An optical phonon of energy $\hbar\omega$ can decay into two equal phonons or into three. Let $b$ be the ratio of the three-phonon rate to the two-phonon rate at zero temperature. We want to recover $b$ from the temperature dependence of the total rate alone.

**Setting up.** Let $n_2$ and $n_3$ be the Bose–Einstein occupations of phonons with energies $\hbar\omega/2$ and $\hbar\omega/3$. Counting decay minus the reverse process, the two channels grow with temperature as

$$A = 1+2n_2, \qquad B = 1+3n_3+3n_3^2 .$$

If $\tau$ is the lifetime and $\tau_0$ its zero-temperature value, then $\tau_0/\tau = (A+bB)/(1+b)$. Dividing by the two-phonon law $A$ gives

$$R \equiv \frac{\tau_0/\tau}{A} = \frac{1}{1+b} + \frac{b}{1+b}\,\frac{B}{A}.$$

The first term is the two-phonon contribution. After the division it no longer depends on temperature.

**The warm limit.** Write $t = k_BT/\hbar\omega$. For a mode of energy $E$, the occupation obeys

$$n+\tfrac12 = \tfrac12\coth\frac{E}{2k_BT} \approx \frac{k_BT}{E}+\frac{E}{12k_BT}.$$

The first channel is $A = 2(n_2+\tfrac12) \approx 4t$, with a correction of order $1/t$. For the second, complete the square:

$$B = 3\left(n_3+\tfrac12\right)^2+\tfrac14 \approx 27t^2+\tfrac34 .$$

Thus $B/A \approx \tfrac{27}{4}t$. The next term is of order $1/t$; there is no constant term. Therefore

$$\boxed{R \approx \frac{1}{1+b}+\frac{b}{1+b}\,\frac{27}{4}\,\frac{k_BT}{\hbar\omega}}$$

The warm part of the curve is a straight line, and $b$ appears in it twice: in the slope, and in the height at which the line, continued backwards, meets $T=0$.

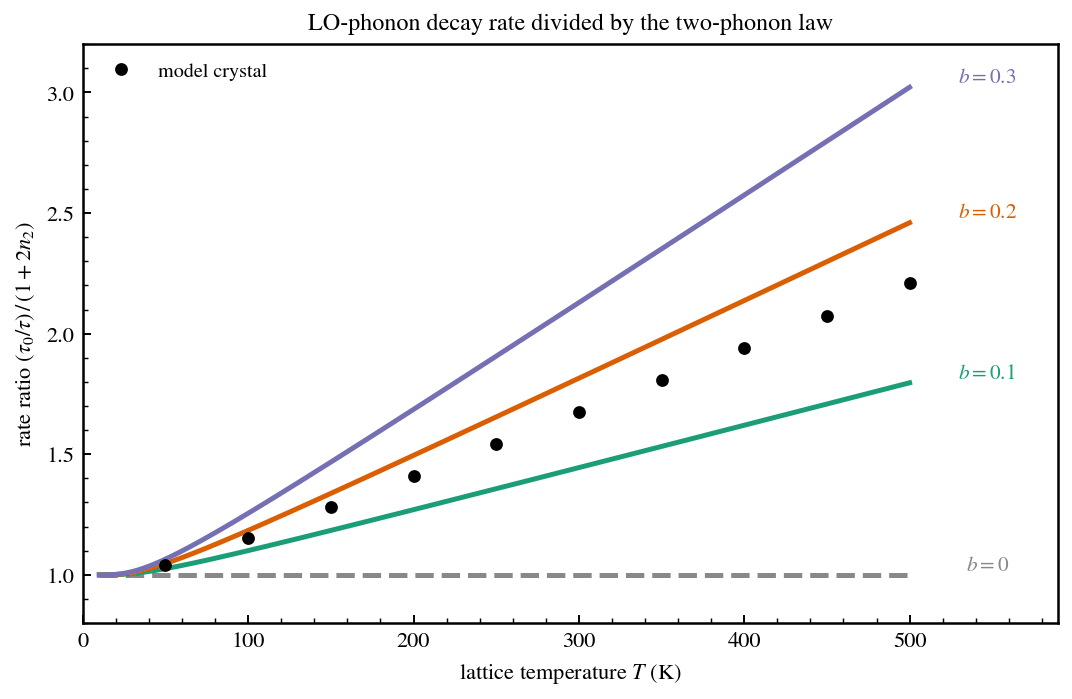

**Slope.** The black points are calculated for a model crystal with $\hbar\omega = 29.9$ meV, close to indium arsenide. Read the points at 300 K and 500 K. They differ in height by about 0.53. Over this interval of 200 K, the formula predicts a rise of

$$\frac{b}{1+b}\times\frac{27}{4}\times\frac{0.08617\ \text{meV/K}\times 200\ \text{K}}{29.9\ \text{meV}} = 3.89\,\frac{b}{1+b}.$$

Hence $b/(1+b)\approx 0.136$, and $b\approx 0.16$. An error of 0.02 in the rise would shift $b$ by less than 0.01.

**Intercept.** Now lay a ruler along the warmest black points and extend it to the left axis. The true curve bends away from the ruler and settles at 1, because $A$ and $B$ both become 1 in the cold. The ruler carries on below 1. With $b=0.16$ it should arrive near $1/1.16 = 0.86$; compare that with where yours lands among the small ticks. This check is coarser than the slope, since a small tilt of the ruler is magnified over the long extension, but it does not use the phonon energy at all.

The intercept also has a direct meaning: it is the fraction of the decay rate carried by two-phonon events at zero temperature. A line drawn through hot data points back to how the cold crystal divides its decays.

**What the parameter tells us.** Since the two-phonon contribution to $R$ stays fixed at 0.86, everything above that height belongs to the three-phonon channel. The two contribute equally when

$$R = \frac{2}{1+b} \approx 1.72 .$$

Find that height on the vertical axis and go across to the black points: the temperature below it is where the channels change places. By 500 K, where $R\approx2.21$, the two-phonon share has fallen to $0.86/2.21\approx 39\%$. A channel that supplies only about one seventh of the rate in the cold has become the main route of decay.

The run behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
